## Self-limiting bottom facet: InGaAs wire in a V-groove on InP

### Problem

A long V-groove on InP has a flat (001) bottom facet of width $w$ between two {111} sidewalls. InGaAs grows on all three faces. The layer is a model alloy with one effective group-III species, uniform composition and no misfit energy.

**Conventions**

- $\theta$: sidewall inclination from the horizontal, $0<\theta<90^\circ$.
- $r_b$: rise rate of the bottom facet from direct vapour supply, uniform over the facet.
- $r_s$: net sidewall growth rate along the sidewall normal, constant in time.
- $\mu$: capillary chemical potential per group-III atom, with $\mu=0$ on the sidewalls.

**Given conditions**

| Quantity | Value |
|---|---|
| temperature $T$ | 900 K |
| sidewall rate $r_s$ | 0.2 nm/s |
| direct bottom rate $r_b$ | 0.25 nm/s |
| initial facet width $w_0$ | 30 nm |

**Assumed model parameters**

| Quantity | Assumed value |
|---|---|
| sidewall surface energy $\gamma_s$ | 0.8 J/m² |
| bottom-facet surface energy $\gamma_b$ | 0.9 J/m² |
| crystal volume per group-III atom $\Omega$ | 0.05 nm³ |
| adatom density times diffusivity, $P=nD$ | 60 s⁻¹ |

**Find**

1. the capillary coefficient $C$ in the supply rate $C/w^3$;
2. the stable facet width $w_*$;
3. the relaxation time for small deviations from $w_*$;
4. the time for $w$ to fall from $w_0$ to 1.1 $w_*$, and the facet rise in that time;
5. the stable width if $r_s$ and $r_b$ are both halved, all else fixed.

### Solution

**Angle.** The normals [001] and [111] of the cubic crystal give $\cos\theta=1/\sqrt3$, so $\theta$ = 54.7°, $\sin\theta=\sqrt{2/3}$ and $\tan\theta=\sqrt2$.

**Step 1: motion of the facet edges.** Let the facet rise at total rate $v$. A sidewall that advances by $r_s\,dt$ along its normal rises by $r_s\,dt/\cos\theta$ at fixed horizontal position. Relative to the sidewall, the facet therefore rises by $(v-r_s/\cos\theta)\,dt$. Each edge moves outward by this height divided by $\tan\theta$. With two edges,

$$\frac{dw}{dt}=\frac{2}{\tan\theta}\left(v-\frac{r_s}{\cos\theta}\right).$$

**Step 2: capillary potential of the facet.** Raise the facet by $\delta h$ with the sidewalls fixed. Per unit groove length:

- the facet gains area $2\,\delta h\cot\theta$;
- the sidewalls lose area $2\,\delta h/\sin\theta$;
- the crystal gains $w\,\delta h/\Omega$ group-III atoms.

The energy change per added atom is the mean of $\mu$ over the facet:

$$\bar\mu=-\frac{2\Omega\Gamma}{w},\qquad \Gamma=\frac{\gamma_s-\gamma_b\cos\theta}{\sin\theta}.$$

For $\Gamma>0$ the facet draws atoms from the sidewalls. Here

$\Gamma$ = (0.8 J/m² − 0.9 J/m² × 0.577) / 0.816 = 0.343 J/m².

**Step 3: capillary supply.** Premises:

- $P$ is uniform on the facet, and the adatom flux is $J=-(P/k_BT)\,d\mu/dx$;
- vapour restocks the sidewalls, so $\mu=0$ at both facet edges, $x=\pm w/2$;
- the facet stays flat, so the capillary part $v_c$ of its rise rate is uniform.

Conservation of atoms gives $v_c=-\Omega\,dJ/dx$, hence

$$\frac{\Omega P}{k_BT}\frac{d^2\mu}{dx^2}=v_c,\qquad
\mu(x)=\frac{v_ck_BT}{2\Omega P}\left(x^2-\frac{w^2}{4}\right).$$

The mean over the facet is

$$\bar\mu=-\frac{v_ck_BT\,w^2}{12\,\Omega P}.$$

Equate this to $-2\Omega\Gamma/w$:

$$v_c=\frac{C}{w^3},\qquad C=\frac{24\,P\,\Omega^2\,\Gamma}{k_BT}.$$

Units: s⁻¹ · m⁶ · (J/m²) / J = m⁴/s.

With $k_BT$ = 1.24 × 10⁻²⁰ J,

$C$ = 24 × 60 s⁻¹ × (0.05 nm³)² × 3.43 × 10⁻¹⁹ J/nm² / 1.24 × 10⁻²⁰ J

**$C$ = 99.5 nm⁴/s.**

**Step 4: stable width.** Put $v=r_b+C/w^3$ into Step 1:

$$\frac{dw}{dt}=\frac{2}{\tan\theta}\left(r_b+\frac{C}{w^3}-\frac{r_s}{\cos\theta}\right).$$

Define the rate deficit $\Delta=r_s/\cos\theta-r_b$.

$r_s/\cos\theta$ = 0.2 nm/s / 0.577 = 0.346 nm/s

$\Delta$ = 0.346 nm/s − 0.25 nm/s = 0.0964 nm/s

Since $\Delta>0$ and $C>0$, the rate vanishes at one positive width:

$$w_*=\left(\frac{C}{r_s/\cos\theta-r_b}\right)^{1/3}.$$

For $w<w_*$ the facet widens; for $w>w_*$ it narrows. The width is therefore stable. If $\Delta\le0$ with $C>0$, then $dw/dt>0$ at every finite width and no stationary width exists.

$w_*$ = (99.5 nm⁴/s / 0.0964 nm/s)$^{1/3}$

**$w_*$ = 10.1 nm.**

At $w_*$ the facet rises at $r_s/\cos\theta$. Its edges then move vertically, so InGaAs deposited on the facet forms a vertical strip of width $w_*$. Capillary supply provides the fraction $\Delta\cos\theta/r_s$ = 0.278 of the facet's growth.

**Step 5: relaxation time.** Write $w=w_*+\delta$ and keep the term linear in $\delta$. With $C/w_*^3=\Delta$,

$$\frac{d\delta}{dt}=-\frac{\delta}{\tau},\qquad \tau=\frac{w_*\tan\theta}{6\Delta}.$$

$\tau$ = 10.1 nm × 1.41 / (6 × 0.0964 nm/s)

**$\tau$ = 24.7 s.**

**Step 6: approach from the initial width.** Let $u=w/w_*$. Then

$$\frac{du}{dt}=-\frac{2\Delta}{w_*\tan\theta}\,\frac{u^3-1}{u^3}.$$

Separate the variables and integrate from $u_0=w_0/w_*$ down to $u_1$ = 1.1:

$$t=3\tau\,[F(u_0)-F(u_1)],$$

$$F(u)=u+\frac13\ln(u-1)-\frac16\ln(u^2+u+1)-\frac1{\sqrt3}\arctan\frac{2u+1}{\sqrt3}.$$

Here $u_0$ = 30 nm / 10.1 nm = 2.97, and $F(u_0)-F(u_1)$ = 2.49. Thus

$t$ = 3 × 24.7 s × 2.49

**$t$ = 185 s.**

For the facet rise $H$, integrate Step 1 over time, with final width $w_1=u_1w_*$ = 11.1 nm:

$$H=\frac{r_s}{\cos\theta}\,t-\frac{\tan\theta}{2}(w_0-w_1).$$

$H$ = 0.346 nm/s × 185 s − (1.41/2) × (30 nm − 11.1 nm)

**$H$ = 50.6 nm.**

**Step 7: halved growth rates.** Halving $r_s$ and $r_b$ halves $\Delta$. With $T$, $P$, $\Omega$ and the surface energies fixed, $C$ is unchanged:

$$w_*'=2^{1/3}w_*.$$

**$w_*'$ = 12.7 nm.**

Each curve of $dw/dt$ against $w$ falls through zero once, at 10.1 nm for the given growth rates and at 12.7 nm for the halved ones, so narrower facets widen and wider ones narrow. At the initial width of 30 nm, the facet narrows more slowly with the halved rates. Both curves are for $T$ = 900 K, with the same $P$, $\Omega$ and surface energies as above.

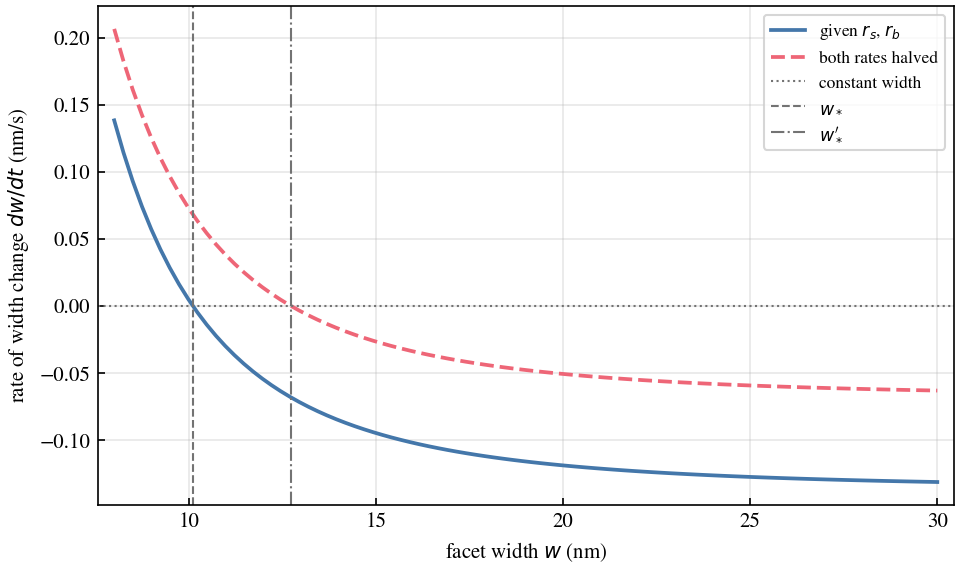

### Answers

| Quantity | Model result |
|---|---|
| capillary coefficient $C$ | 99.5 nm⁴/s |
| stable width $w_*$ | 10.1 nm |
| relaxation time $\tau$ | 24.7 s |
| time to reach 1.1 $w_*$ | 185 s |
| facet rise in that time | 50.6 nm |
| stable width at halved rates | 12.7 nm |